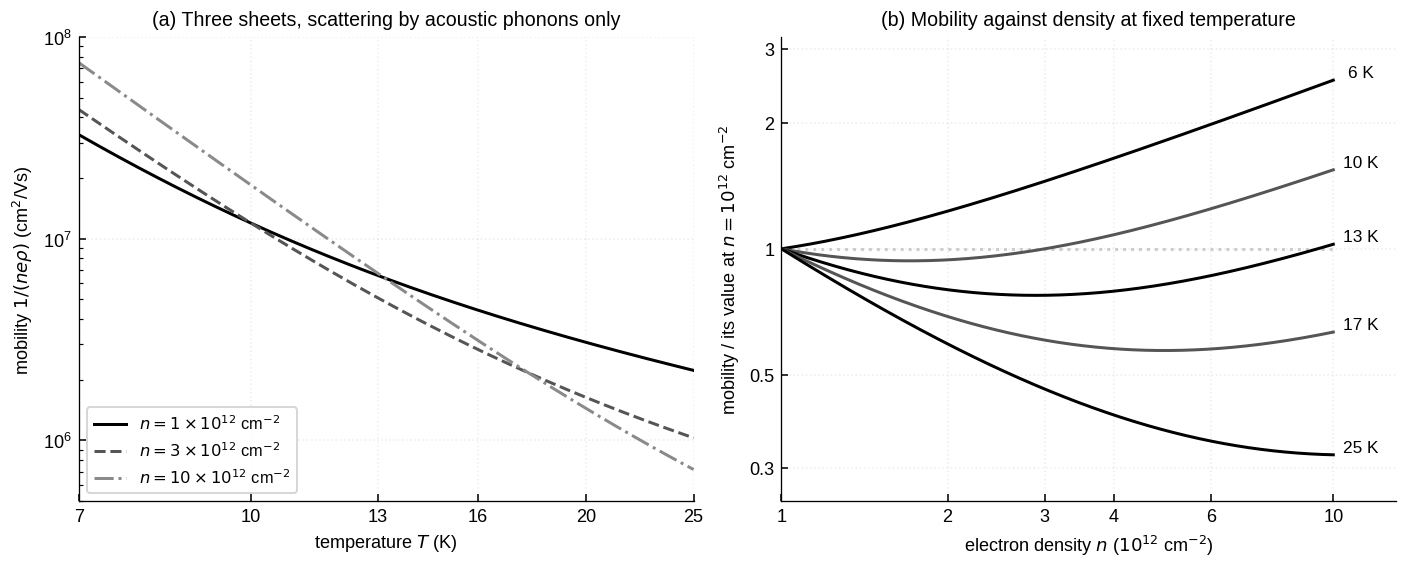

Three model graphene sheets, with electrons slowed only by sound waves in the lattice (acoustic phonons). Which has the highest mobility?

Panel (a): the densest sheet wins in the cold, the thinnest in the warm, and they swap where the dash-dotted line cuts the solid one. The dashed line, the middle density, is never on top. Between its own two crossings it is even the worst of the three. So a compromise density can lose to both extremes.

Why? Electrons fill a circle of momenta whose radius grows as $\sqrt n$, with $n$ the density.

- **Cold:** phonons carry only small momenta. On a bigger circle the same kick turns an electron through a smaller angle, so high density helps.
- **Warm:** phonons carry enough momentum to turn electrons through large angles. A bigger circle then offers more states to scatter into and allows bigger kicks, so high density hurts.

If that is right, the worst density sits where the typical phonon momentum, proportional to temperature $T$, is a fixed fraction of the circle's radius. Then $\sqrt n\propto T$, or

$$n_\text{worst}\propto T^2 .$$

Quick test in panel (b), where each curve's lowest point marks the worst density. At 13 K I read about 2.9 (in $10^{12}$ cm⁻²). Scaling up to 17 K:

$$2.9\times(17/13)^2\approx 5.0$$

I put a ruler on the 17 K curve at 5, and the bottom of the dip is there.

Now 25 K, which shows no dip at all:

$$2.9\times(25/13)^2\approx 10.7$$

Just past the end of the curve! That explains why it has almost levelled out at its right-hand end.

So: dense for the cold, thin for the warm, and check $T^2$ before settling in between. This ranking is for phonons alone, in an approximate formula with unscreened coupling. In a real sheet this cold, defects could easily hide it.